# How close can an antiparallel Schottky quintupler get to the $1/n^2$ limit?

I want to reach 500 GHz from a 100 GHz source with an antiparallel Schottky pair. I have read that a resistive multiplier cannot beat an efficiency of $1/n^2$. Can bias or clever idlers get around that? And how does the efficiency scale with drive, load, harmonic order and parasitics?

## Answer

For purely resistive junctions ($di/dv\ge0$, constant capacitance) in a linear passive embedding, the ceiling is 4%, whatever the bias and idlers. Without parasitics, at strong drive and with all unused harmonics shorted, the efficiency of the model pair below at its best load falls short of this ceiling by an amount that shrinks as the inverse square root of the drive voltage. With series resistance and capacitance, the pair delivers 1.2% at the chosen operating point.

### The bound

Take a device whose current is a single-valued, differentiable function of the instantaneous voltage, with $g=di/dv\ge0$. The embedding is linear, time-invariant and passive, apart from one source at $\omega=2\pi f$ and a possible DC bias. Assume a periodic steady state, and let $\theta=\omega t$.

With peak phasors $\hat v_m$ and $\hat i_m$, the device absorbs $P_m=\tfrac12\mathrm{Re}(\hat v_m\hat i_m^*)$ at harmonic $m$. Differentiation by $\theta$, written as a prime, multiplies each phasor by $m$ and advances its phase by a quarter cycle. Parseval's theorem then gives the period average

$$\sum_{m\ge1}m^2P_m=\langle v'i'\rangle=\langle g\,v'^2\rangle\ge0 .$$

Passivity makes $P_m\le0$ for $m\ge2$, so

$$P_1=\sum_{m\ge2}m^2|P_m|+\langle g\,v'^2\rangle\ \ge\ n^2|P_n| .$$

The embedding cannot move power between frequencies, so $P_{\rm in}\ge P_1$ and $P_{\rm out}\le|P_n|$. This gives **Page's bound**:

$$\frac{P_{\rm out}}{P_{\rm in}}\le\frac1{n^2}.$$

Bias enters the sum with weight zero, and an idler that absorbs power tightens the inequality. A constant capacitance counts as part of the embedding; a voltage-dependent one lies outside the premises.

### Model and dimensionless groups

Two identical exponential junctions, each with saturation current $i_s$ and ideality factor $\gamma$, carry

$$i=2i_s\sinh(v/V_s),\qquad V_s=\gamma k_BT/q .$$

Let $n\ge3$ be odd. Terminate harmonic $n$ in a resistance $R_L$, and short DC and all unused harmonics at the junctions. Then

$$v=V_s\,x\,(\cos\theta-r\cos n\theta),$$

where $x$ is the scaled drive and $r$ the ratio of output to input voltage. Even current harmonics vanish by symmetry. The odd ones have amplitude $2i_sa_m$, with

$$a_m=\frac4\pi\int_0^{\pi/2}\sinh[x(\cos\theta-r\cos n\theta)]\cos m\theta\,d\theta .$$

The junction efficiency and the load are

$$\eta=\frac{|P_n|}{P_1}=\frac{r\,a_n}{a_1},\qquad R_L=\frac{V_s}{2i_s}\,\frac{rx}{a_n}.$$

No time scale can be formed from $i_s$, $V_s$ and $R_L$, so frequency drops out. Three numbers remain: $n$, $x$ and $R_Li_s/V_s$, the last of which can be traded for $r$.

### Weak drive or high order

Expanding in $rx$ gives modified Bessel functions $I_k=I_k(x)$:

$$a_n\simeq2I_n-rx\,(I_0+I_{2n}),\qquad a_1\simeq2I_1-rx\,(I_{n-1}+I_{n+1}).$$

Suppose $I_n\ll I_0$, which holds for small $x$ or large $n$. A passive load needs $a_n\ge0$, so $rx\lesssim2I_n/I_0$ is small. Dropping $I_{2n}$ and the correction to $a_1$, and defining $\rho=2i_sI_0R_L/V_s$, we get $a_n=2I_n/(1+\rho)$ and

$$\eta\simeq\frac{I_n^2}{2xI_0I_1}\,\frac{4\rho}{(1+\rho)^2}.\tag{1}$$

**Load.** The last factor is $4\rho(1-2\rho+\dots)$ near a short circuit and $(4/\rho)(1-2/\rho+\dots)$ near an open circuit. The crossover is the maximum at $\rho=1$.

**Small drive.** Insert $I_k=\frac{(x/2)^k}{k!}\left[1+\frac{x^2}{4(k+1)}+\dots\right]$. For $n=5$ and $\rho=1$,

$$\eta_{\max}=\left(\frac{x^4}{2^5\,5!}\right)^2\left[1-\frac{7x^2}{24}+O(x^4)\right].$$

The terms dropped from (1) are of relative order $x^8$ here. The correction equals the leading term at $x$ = 1.85, which marks the end of the eighth-power law.

**Large order.** At fixed $x$ the same series gives

$$\eta_{\max}\simeq\frac{(x/2)^{2n}}{2xI_0I_1\,(n!)^2}\left[1+\frac{x^2}{2(n+1)}+\dots\right].$$

At fixed drive the efficiency therefore ends up falling factorially, faster than $1/n^2$.

### Strong drive

At $r=1/n^2$ the voltage falls monotonically from $\theta=0$ to $\pi$, because $|\sin n\theta|\le n|\sin\theta|$, and its curvature vanishes at both ends. For large $x$ the current collects into narrow pulses there. Put $r=(1+\delta)/n^2$ with small $\delta$ and expand about $\theta=0$:

$$\frac v{V_s}=\text{const}+\frac{x\delta}{2}\theta^2-\frac{x(n^2-1)}{24}\theta^4+\dots$$

Now rescale:

$$\epsilon=\sqrt{\frac{n^2-1}{6x}},\qquad\delta=s\epsilon,\qquad\theta^2=\frac{12\,\epsilon\,u^2}{n^2-1}.$$

The pulse shape becomes $\exp(su^2-u^4)$, and the omitted terms in the exponent are $O(\epsilon)$. Write $\langle\cdot\rangle_s$ for an average with this weight. Expanding the cosines gives $a_n/a_1\simeq1-\tfrac12(n^2-1)\langle\theta^2\rangle_s$, so

$$n^2\eta=1-\epsilon\left(6\langle u^2\rangle_s-s\right)+O(\epsilon^2).$$

Raising $s$ raises the output voltage but widens the pulse. Numerically, the bracket is smallest at $s$ = 0.36. Calling that minimum $\sqrt6\,\kappa$ gives $\kappa$ = 0.814 and

$$\eta_{\max}=\frac1{n^2}\left[1-\kappa\sqrt{\frac{n^2-1}{x}}+O(1/x)\right].\tag{2}$$

The best junction efficiency approaches Page's bound as $x\to\infty$, so for odd $n$ no smaller constant can replace $1/n^2$. The correction reaches unity at the crossover $x_c=\kappa^2(n^2-1)$, which is 15.9 for a quintupler.

Set against the numerical maxima of $25\eta$ for $n=5$ without parasitics, the weak-drive form (1) at $\rho=1$ holds well up to about $x$ = 10, and the strong-drive form (2), drawn as zero below $x_c$, from about $x$ = 100 on. Both fall short in between. The approach to Page's bound is slow: even at $x$ = 1000 the junctions reach only 0.88 of it.

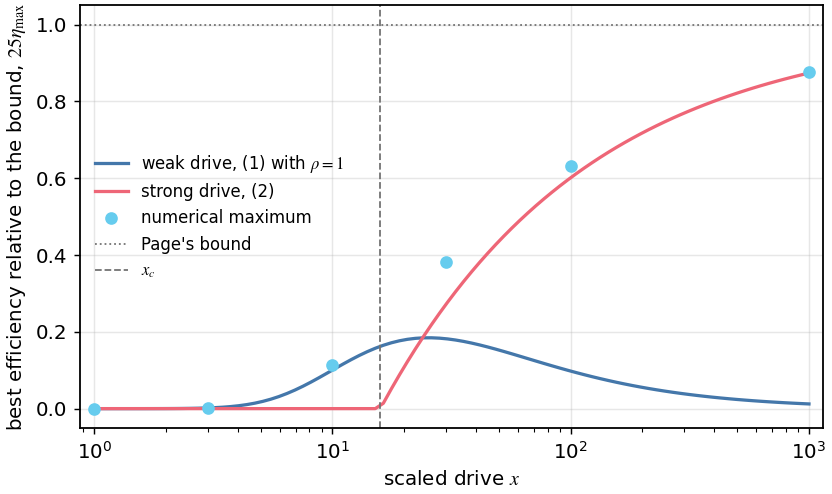

The table compares both limits with a numerical maximisation of $ra_5/a_1$ over $r$.

| $x$ | best $r$ | $25\eta_{\max}$, numerical | from (1), $\rho=1$ | from (2) |
|---|---|---|---|---|
| 1 | 2.14 × 10⁻⁴ | 1.29 × 10⁻⁶ | 1.29 × 10⁻⁶ | – |
| 3 | 0.00623 | 0.00180 | 0.00180 | – |
| 10 | 0.0303 | 0.113 | 0.100 | – |
| 30 | 0.0397 | 0.381 | – | 0.272 |
| 100 | 0.0414 | 0.631 | – | 0.601 |
| 1000 | 0.0408 | 0.877 | – | 0.874 |

### Series resistance and capacitance

Add a constant capacitance $C$ across the pair, and let the two working frequencies pass through a common series resistance $R_s$. Keep the ideal shorts at the junctions, and retune the external circuit so that the junction waveform is unchanged.

The junctions present $G_1=2i_sa_1/(xV_s)$ at the input and see $G_n=1/R_L$ at the output. At either frequency the current in $R_s$ has squared amplitude $|\hat v_m|^2[G_m^2+(m\omega C)^2]$. Dividing its loss by $|P_m|=\tfrac12G_m|\hat v_m|^2$ gives

$$\ell_m=\frac{mf}{f_c}\left(z_m+\frac1{z_m}\right),\qquad z_m=\frac{G_m}{m\omega C},\qquad f_c=\frac1{2\pi R_sC}.$$

The overall efficiency is

$$\eta_{\rm ext}=\eta\,\frac{1-\ell_n}{1+\ell_1},$$

which for small losses is $\eta(1-\ell_1-\ell_n+\dots)$. Each loss has two regimes:

- **Ohmic, $z_m\gg1$:** $\ell_m=R_sG_m(1+z_m^{-2})$, with a leading term independent of frequency.
- **Capacitive, $z_m\ll1$:** $\ell_m=R_s(m\omega C)^2(1+z_m^2)/G_m$, with a leading term that grows as $f^2$.

At fixed $f/f_c$ the crossover $z_m=1$ gives the least loss, $2mf/f_c$. This waveform therefore delivers no power once $nf\ge f_c/2$. For a given $G_n$ the output vanishes at $nf=f_c\sqrt{R_sG_n(1-R_sG_n)}$.

### Numbers for 500 GHz

Take $T$ = 300 K and $x$ = 30, with the best $r$ from the table. The assumed model parameters are $\gamma$ = 1.2, $i_s$ = 10⁻¹⁵ A, $R_s$ = 10 Ω and $C$ = 2 fF, so the following results belong to this model pair.

| Quantity | Value |
|---|---|
| Fundamental amplitude $xV_s$ | 0.931 V |
| Current at $\theta=0$ | 3.24 mA |
| $1/G_1$ and $R_L$ | 579 Ω and 59.9 Ω |
| Junction efficiency $\eta$ | 1.53% |
| Cutoff $f_c$ | 7.96 THz |
| $\ell_1$ and $\ell_5$ | 0.026 and 0.19 |
| $P_{\rm in}$ and $P_{\rm out}$ | 0.768 mW and 0.00924 mW |
| Overall efficiency $\eta_{\rm ext}$ | 1.20% |

The output is on the ohmic side, with $z_5$ = 2.7. With the waveform held fixed, it would cross to the capacitive side at an output frequency of 1.3 THz and vanish at 3.0 THz.

Relative to Page's bound, finite drive costs a factor of 0.38 and the parasitics a milder factor of 0.79. More drive recovers the first factor slowly, because the current at $\theta=0$ is $2i_s\sinh[x(1-r)]$ and $x$ grows as its logarithm. Raising $x$ to 100, where the junctions reach 0.63 of the bound, would multiply that current by 1 × 10²⁹ at the same $i_s$.